# Halogen-supply ceiling on the metal etch rate

## Statement

A metal film is etched in a chamber through which a halogen-bearing gas flows. Let $Q$ be the feed in molecules per unit time, $a$ the number of halogen atoms in a feed molecule, $x$ the number of halogen atoms that leave the chamber with each metal atom, $n$ the number density of metal atoms in the film and $A$ the exposed area. In a steady state, under premises P1–P5 below, the etch rate $R$ averaged over the exposed area obeys

$$R=\eta\,R_{\max}\le R_{\max},\qquad R_{\max}=\frac{aQ}{x\,nA}. \tag{1}$$

The utilisation $\eta$, with $0\le\eta\le1$, is the fraction of the fed halogen that leaves bound to the metal. The ceiling $R_{\max}$ contains no rate constant, pressure, temperature or ion energy. For titanium etched in Cl$_2$ and leaving as TiCl$_4$, $a=2$ and $x=4$, so that

$$R\le\frac{Q}{2nA}. \tag{2}$$

Three further results are proved after Eq. (1).

**Finite times.** Without a steady state, suppose that every metal-bearing species held in the chamber has at least $x$ halogen atoms per metal atom. If the chamber holds $N_X(0)$ halogen atoms at the start, the mean depth $\Delta$ removed in a time $t$ obeys

$$\Delta(t)\le\frac{a\int_0^tQ\,dt'+N_X(0)}{x\,nA}. \tag{3}$$

**Mixed products and deposits.** If a fraction $f$ of the etched metal collects on the walls with $x_w$ halogen atoms per metal atom, and the rest is exhausted with a mean of $x_e$, then

$$R\le\frac{aQ}{\bar x\,nA},\qquad \bar x=(1-f)\,x_e+f\,x_w. \tag{4}$$

**Approach to the ceiling.** In a well-mixed chamber fed with pure Cl$_2$ at fixed pressure, with a single surface reaction of first order in Cl$_2$ that yields TiCl$_4$ (premises M1–M3 below),

$$R=R_{\max}+R_0-\sqrt{R_{\max}^2+R_0^2}, \tag{5}$$

where $R_0$ is the rate that the surface would have in undepleted feed gas. This rate tends to $R_{\max}$ as $R_0/R_{\max}$ grows, so the factor $1/2$ in Eq. (2) cannot be replaced by a smaller one.

## Premises and conventions

The *chamber* comprises the gas, the walls and the reacted layer on the wafer. The unreacted film is counted as a reservoir outside it. A *species* is any distinguishable form in which atoms are held in the chamber: a molecule, a radical, an ion, an adsorbate or a formula unit of a deposit. One metal M and one halogen X are counted.

All flows are numbers of particles per unit time. A feed stated as a volume flow $\dot V_s$ at a reference pressure $p_s$ and temperature $T_s$ is converted by the ideal gas law,

$$Q=\frac{p_s\dot V_s}{k_BT_s}, \tag{6}$$

with $k_B$ the Boltzmann constant.

- **P1, film.** The film contains no halogen, has a uniform density $n$ of metal atoms and is the sole source of the metal. Its thickness changes within a fixed area $A$, measured in the plane of the wafer, and nowhere else.
- **P2, feed.** All halogen that enters the chamber comes with the feed, $a$ atoms to a molecule.
- **P3, reactions.** Every reaction in the gas or on a surface conserves the number of atoms of each element.
- **P4, exhaust.** Species leave the chamber through the exhaust, and none returns from it. Every exhausted species that contains the metal has $x>0$ halogen atoms per metal atom.
- **P5, steady state.** The feed $Q>0$ is constant, and so are the total numbers of halogen atoms and of metal atoms held in the chamber.

Premise P4 fixes a ratio, so a monomer MX$_x$ and a dimer M$_2$X$_{2x}$ satisfy it with the same $x$. No rate law is assumed for any reaction, and the gas need not be uniform.

## Proof of the ceiling

### Step 1. From etch rate to atom flow

Let $v(\mathbf r,t)$ be the rate at which the film thickness decreases at the point $\mathbf r$ of the wafer plane. The mean etch rate is defined as

$$R=\frac1A\int_A v\,dA .$$

In a time $dt$ the element $dA$ loses the volume $v\,dA\,dt$, which by P1 contains $n\,v\,dA\,dt$ metal atoms. Because $n$ is uniform, integration over the area gives the number of metal atoms that the film loses per unit time:

$$G=nAR. \tag{7}$$

Metal that returns to the film makes a negative contribution to $v$, so $G$ is a net flow.

### Step 2. Balance of each species

Let the chamber hold $N_i$ particles of species $i$, each with $h_i$ halogen atoms and $m_i$ metal atoms. Let $F_i$ be the feed and $E_i$ the exhaust flow of that species, with $E_i\ge0$ by P4. Number the reactions by $r$. Reaction $r$ occurs $w_r$ times per unit time in the whole chamber, and each event changes $N_i$ by $\nu_{ir}$ and takes $g_r$ metal atoms from the film. Adsorption, desorption, ionisation and dissociation are all counted as reactions.

A particle appears or disappears by being fed, exhausted or transformed, and therefore

$$\frac{dN_i}{dt}=F_i-E_i+\sum_r\nu_{ir}w_r. \tag{8}$$

The rates $w_r$ may depend in any way on the plasma and on the state of the surfaces.

### Step 3. Balance of each element

By P3, and because the film contains no halogen, a reaction leaves the number of halogen atoms in the chamber unchanged. It raises the number of metal atoms in the chamber by the number that it takes from the film. For every $r$, then,

$$\sum_ih_i\nu_{ir}=0,\qquad\sum_im_i\nu_{ir}=g_r. \tag{9}$$

For the reaction Ti(film) + 2 Cl$_2$ → TiCl$_4$, the first sum is $2\cdot(-2)+4\cdot1=0$ and the second is $1$.

Define the inventories $N_X=\sum_ih_iN_i$ and $N_M=\sum_im_iN_i$. Multiply Eq. (8) by $h_i$ and sum over the species. The reaction terms cancel by Eq. (9), and P2 gives $\sum_ih_iF_i=aQ$, so that

$$\frac{dN_X}{dt}=aQ-\sum_ih_iE_i. \tag{10}$$

Now multiply Eq. (8) by $m_i$ and sum. The feed brings no metal, by P1, and the reaction terms add up to $\sum_rg_rw_r$, which is the net loss $G$ of the film. Hence

$$\frac{dN_M}{dt}=G-E_M,\qquad E_M=\sum_im_iE_i, \tag{11}$$

where $E_M$ is the flow of metal atoms in the exhaust.

### Step 4. Division of the exhaust

Divide the exhausted species into those that contain metal and those that do not. For the first group P4 gives $h_i=x\,m_i$, so that this group carries $xE_M$ halogen atoms per unit time. The second group carries

$$U=\sum_{i:\,m_i=0}h_iE_i\ge0 .$$

The inequality holds because no term of the sum is negative. The flow $U$ includes unreacted feed, free halogen atoms and halogen bound to material from a mask or a wall. The whole halogen exhaust is

$$\sum_ih_iE_i=xE_M+U. \tag{12}$$

### Step 5. Elimination of the product flow

Insert Eq. (12) into Eq. (10) and subtract $x$ times Eq. (11). The flow $E_M$ drops out and leaves

$$aQ=xG+U+\frac{dK}{dt},\qquad K=N_X-xN_M. \tag{13}$$

The quantity $K$ is the halogen held in the chamber in excess of what the metal held there needs in order to leave. Equation (13) rests on P1–P4 and holds at every instant.

### Step 6. Steady state

By P5, $dK/dt=0$. With Eq. (7), Eq. (13) becomes

$$R=\frac{aQ-U}{x\,nA}=\eta\,\frac{aQ}{x\,nA},\qquad \eta=1-\frac{U}{aQ}. \tag{14}$$

Since $U\ge0$, we have $\eta\le1$. In the steady state Eq. (11) gives $G=E_M\ge0$, so $\eta=xE_M/(aQ)$ is not negative and is the fraction of the fed halogen that leaves with the metal. This proves Eq. (1), and $a=2$, $x=4$ gives Eq. (2). Equality holds when $U=0$ and fails when $U>0$.

## Direct consequences

**Feed and area.** Equation (1) limits the volume removed per unit time, $AR\le aQ/(xn)$. Doubling the exposed area at a fixed feed therefore halves the ceiling. A prescribed mean rate $R_*$ requires a feed

$$Q\ge\frac{x\,nA\,R_*}{a}. \tag{15}$$

**Dissociation and dilution.** Splitting Cl$_2$ into atoms is a reaction that obeys Eq. (9), so at fixed $x$ it can change $\eta$ but leaves $R_{\max}$ as it is. An added gas that contains neither halogen nor metal has $h_i=m_i=0$ and likewise leaves $R_{\max}$ unchanged, provided that it does not change $x$.

**Compound films.** The proof does not require the film to be a pure element. For a metal nitride, $n$ is the density of the metal atoms alone. Any halogen that leaves with nitrogen in metal-free species belongs to $U$, and Eq. (1) stands.

**Local rates.** Suppose that $v\ge0$ everywhere and that $v\ge v_1$ on a fraction $\varphi$ of the exposed area. The definition of the mean gives $R\ge\varphi v_1$, and so $v_1\le R_{\max}/\varphi$. A part of the wafer may thus etch faster than $R_{\max}$, provided that the rest etches slowly enough to keep the mean within the ceiling.

## Proof for finite times

Drop P5 and let $Q$ depend on time. The mean depth removed is $\Delta(t)=\int_0^tR\,dt'$. Integration of Eq. (13), with Eq. (7), gives

$$x\,nA\,\Delta(t)=a\int_0^tQ\,dt'-\int_0^tU\,dt'+K(0)-K(t). \tag{16}$$

In a periodic process the inventories return to their initial values after each period, so that $K(t)=K(0)$ when $t$ is one period. Since $U\ge0$, Eq. (1) then holds with $R$ and $Q$ replaced by their averages over the period.

For a process that is not periodic, take the premise stated with Eq. (3): $h_i\ge x\,m_i$ for every species held in the chamber. Then

$$K=\sum_i(h_i-x\,m_i)N_i$$

is a sum of terms none of which is negative, and $K(t)\ge0$. Also $K(0)\le N_X(0)$, because $N_M(0)\ge0$. Using these two inequalities and $U\ge0$ in Eq. (16) proves Eq. (3).

A film of uniform initial thickness $d$ is cleared from the area $A$ at the time $t_c$ at which $\Delta=d$. Let the feed be constant, and let the initial halogen inventory consist of pure feed gas, ideal, at pressure $p$ and temperature $T$ in a volume $V$. Then $N_X(0)=a\,pV/(k_BT)$, and Eq. (3) rearranges to

$$t_c\ge\frac{d}{R_{\max}}-\tau,\qquad\tau=\frac{pV}{k_BT\,Q}. \tag{17}$$

The stored gas thus lowers the bound on the clearing time by $\tau$, the time that the feed takes to deliver one chamber filling.

## Proof for mixed products and deposits

Keep P1–P3 and the one-way exhaust, but let the metal-bearing species in the exhaust have different compositions. Their mean halogen content per metal atom is

$$x_e=\frac{1}{E_M}\sum_{i:\,m_i>0}h_iE_i ,$$

and Eq. (12) holds with $x_e$ in place of $x$ by this definition.

In place of P5, let a wall deposit with $x_w$ halogen atoms per metal atom take up a fraction $f$ of the flow $G$, with $0\le f<1$, while all other inventories stay constant. Then $dN_M/dt=fG$ and $dN_X/dt=x_wfG$. Equation (11) gives $E_M=(1-f)G$, and Eq. (10) becomes

$$aQ=x_wfG+x_e(1-f)G+U=\bar x\,G+U .$$

For $\bar x>0$, the inequality $U\ge0$ and Eq. (7) yield Eq. (4). With several feed gases, the sum $\sum_ih_iF_i$ in Step 3 equals $\sum_ja_jQ_j$, which replaces $aQ$ throughout.

The halogen count that sets the ceiling is therefore that of the metal's final form, which may differ from that of the molecule desorbing from the wafer. If titanium desorbs as TiCl$_4$ but half of it ends on the walls as TiCl$_2$, then $\bar x=3$. The chlorine released on the way is available for further etching, and the ceiling is $4/3$ times that of Eq. (2).

## Proof of the approach to the ceiling

### The model

To find $\eta$ for a definite rate law, add three premises to P1–P5.

- **M1.** The gas is ideal and uniform, with a Maxwell velocity distribution at temperature $T$. The pumping is adjusted to hold the total pressure at $p$, and the exhaust has the composition of the chamber gas.
- **M2.** The gas consists of feed molecules X$_a$, of mass $m_f$ and mole fraction $y$, and of product molecules MX$_x$.
- **M3.** The exposed area is flat. A feed molecule that strikes it reacts with a constant probability $s$, where $0<s\le1$, and all its atoms go into product. The parameter $s$ stands for the whole action of the plasma, and no other reaction takes place.

### Surface rate

The number density of feed molecules is $yp/(k_BT)$. Their flux onto the surface is this density times the average of the normal velocity $u$ over the molecules that move towards it:

$$\frac{yp}{k_BT}\int_0^\infty u\,\sqrt{\frac{m_f}{2\pi k_BT}}\;e^{-m_fu^2/2k_BT}\,du=y\,\Phi,\qquad\Phi=\frac{p}{\sqrt{2\pi m_fk_BT}} .$$

Each reacting molecule removes $a/x$ metal atoms, so $G=(a/x)\,s\,y\,\Phi A$. By Eq. (7),

$$R=yR_0,\qquad R_0=\frac{a\,s\,\Phi}{x\,n}. \tag{18}$$

Define the ratio of the undepleted rate to the ceiling,

$$D=\frac{R_0}{R_{\max}}=\frac{s\,\Phi A}{Q}. \tag{19}$$

Dividing Eq. (18) by $R_{\max}$ gives $\eta=Dy$.

### Gas composition

Of the $Q$ molecules fed per unit time, $(1-\eta)Q$ leave unreacted. The remainder form $(a/x)\eta Q$ product molecules. The total exhaust is therefore $(1-b\eta)Q$, with $b=1-a/x<1$. By M1 the mole fraction of feed in the chamber equals that in the exhaust:

$$y=\frac{1-\eta}{1-b\eta}. \tag{20}$$

Inserting this into $\eta=Dy$ and clearing the denominator gives

$$b\eta^2-(1+D)\,\eta+D=0 .$$

The left side equals $D>0$ at $\eta=0$ and $b-1<0$ at $\eta=1$. A polynomial of degree at most two that changes sign over an interval has one root in it. The quadratic formula, with the numerator rationalised so that it also covers $b=0$, gives the root

$$\eta=\frac{2D}{1+D+W},\qquad W=\sqrt{(1+D)^2-4bD}. \tag{21}$$

To see that this is the root between 0 and 1, write $W^2=(1-D)^2+4(1-b)D$. This shows that $W>|1-D|$, so the denominator in Eq. (21) exceeds both $2$ and $2D$. Hence $0<\eta<\min(1,D)$, which means that $R$ lies below both $R_{\max}$ and $R_0$.

### Limits

As $D\to0$, $W\to1$ and $\eta/D\to1$, so $R/R_0\to1$ and the surface reaction sets the rate. As $D\to\infty$, $W/D\to1$ and $\eta\to1$, so the supply sets the rate. By Eq. (19), $D$ can be made as large as desired by lowering $Q$. The model satisfies P1–P5 and brings $R/R_{\max}$ arbitrarily close to 1, so these premises admit no smaller numerical factor in the ceiling.

For Cl$_2$ and TiCl$_4$, $b=1/2$ and $W=\sqrt{1+D^2}$. Since $(1+D)^2-W^2=2D$, Eq. (21) reduces to

$$\eta=1+D-\sqrt{1+D^2}. \tag{22}$$

Multiplication by $R_{\max}$ proves Eq. (5).

### Response to feed, area and reactivity

Keep $b=1/2$ and hold $p$ and $T$ fixed. Equation (22) gives $d\eta/dD=(W-D)/W$. With $\eta$ from Eq. (21) and $W^2-D^2=1$,

$$\frac{d\ln\eta}{d\ln D}=\frac{(W-D)(1+D+W)}{2W}=\frac{1+W-D}{2W}.$$

In $R=R_{\max}\,\eta(D)$, the ceiling is proportional to $Q/A$ and $D$ is proportional to $sA/Q$. The chain rule therefore gives

$$\frac{\partial\ln R}{\partial\ln Q}=-\frac{\partial\ln R}{\partial\ln A}=\sigma,\qquad\frac{\partial\ln R}{\partial\ln s}=1-\sigma,\qquad\sigma=\frac12\left(1+\frac{D-1}{\sqrt{1+D^2}}\right). \tag{23}$$

For $D>1$, $\sigma$ exceeds $1/2$, and a small relative increase of the feed raises the rate more than the same relative increase of the reaction probability.

## Numerical illustration: titanium in chlorine

A wafer of diameter 300 mm carries a model titanium film of thickness 100 nm, of which a fraction 0.5 is exposed. The film has an assumed atom density $n$ = 6 × 10²² cm$^{-3}$, and all the titanium is taken to leave as TiCl$_4$. The rates and times below rest on assumed parameters and belong to this model. The Cl$_2$ feed is 50 sccm, where 1 sccm is one cubic centimetre per minute referred to 1 atm and 273.15 K.

**Ceiling.** Equation (6) gives $Q$ = 2.24 × 10¹⁹ molecules per second, which can carry off at most $Q/2$ = 1.12 × 10¹⁹ titanium atoms per second. The exposed area is $A$ = 353 cm$^2$. By Eq. (2) the ceiling is

$R_{\max}$ = 5.28 nm/s, or 317 nm/min.

A prescribed mean rate of 8 nm/s lies above this ceiling. By Eq. (15) it would need a feed of at least 75.8 sccm.

**Clearing time.** Let the chamber have a volume of 0.03 m$^3$ and start with pure Cl$_2$ at 1 Pa and 400 K, with no other stored chlorine. Then $\tau$ = 0.243 s and $d/R_{\max}$ = 18.9 s. Under the premises of Eq. (17), the film cannot be cleared in less than 18.7 s.

**Rate in the well-mixed model.** Hold the same pressure and temperature, take a molecular mass of 70.9 amu for Cl$_2$, and assume a reaction probability $s$ = 0.1. The flux of undepleted gas is $\Phi$ = 1.56 × 10¹⁸ cm$^{-2}$ s$^{-1}$. Equations (2), (18), (19), (22) and (5) give the first row of the table. The other rows follow from doubling $s$ or $Q$.

| Case | $R_{\max}$ (nm/s) | $R_0$ (nm/s) | $D$ | $\eta$ | $R$ (nm/s) |
|---|---|---|---|---|---|
| As specified | 5.28 | 13.0 | 2.47 | 0.805 | 4.25 |
| $s$ doubled | 5.28 | 26.1 | 4.94 | 0.900 | 4.75 |
| $Q$ doubled | 10.6 | 13.0 | 1.23 | 0.646 | 6.82 |

In the first row the undepleted rate $R_0$ exceeds the ceiling. By Eq. (20) the reaction lowers the Cl$_2$ mole fraction to $y$ = 0.326, which brings the rate $yR_0$ below $R_{\max}$. The feed sensitivity of Eq. (23) is $\sigma$ = 0.776. Doubling the reaction probability raises the rate by 12 %, while doubling the feed raises it by 60 %. At the specified feed and area, no change of the kinetics that preserves P1–P5 can raise the rate by more than $1/\eta-1$ = 24 %.

Equation (5) is plotted against the feed for $s$ = 0.1 and for twice that value, together with the ceiling of Eq. (2), at fixed $p$ = 1 Pa, $T$ = 400 K and $A$ = 353 cm$^2$. At low feed both curves approach the ceiling from below, so that the reaction probability hardly matters, while at high feed they level off towards their undepleted rates, $R_0$ and $2R_0$. For $s$ = 0.1 the two limits cross at 123 sccm, where $D=1$, and the specified feed of 50 sccm lies on the side where the supply has the greater influence.

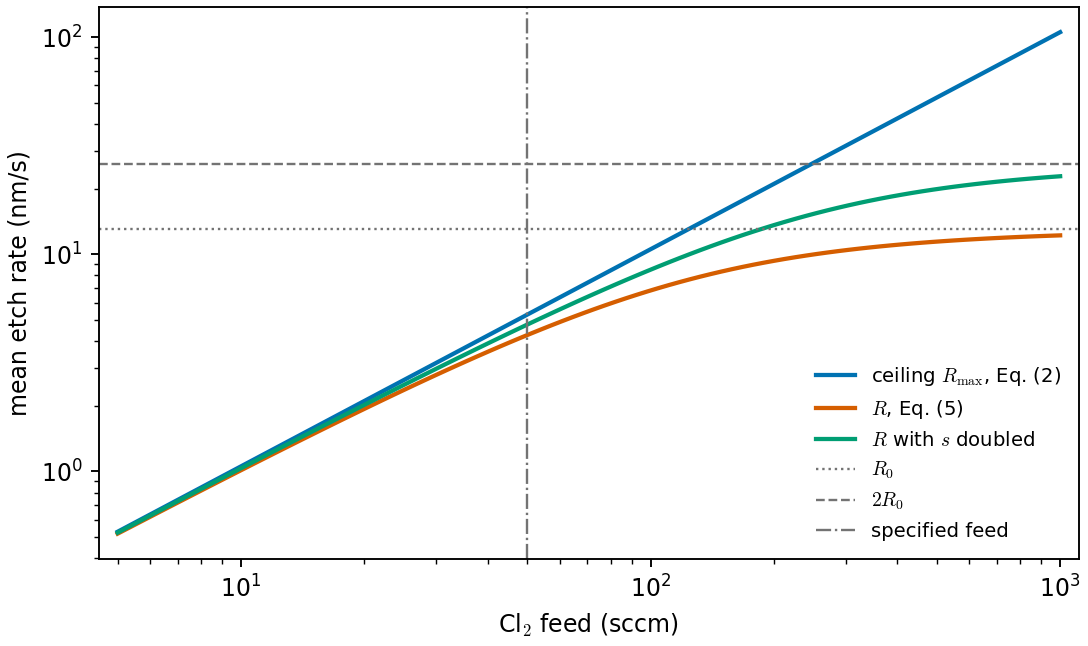

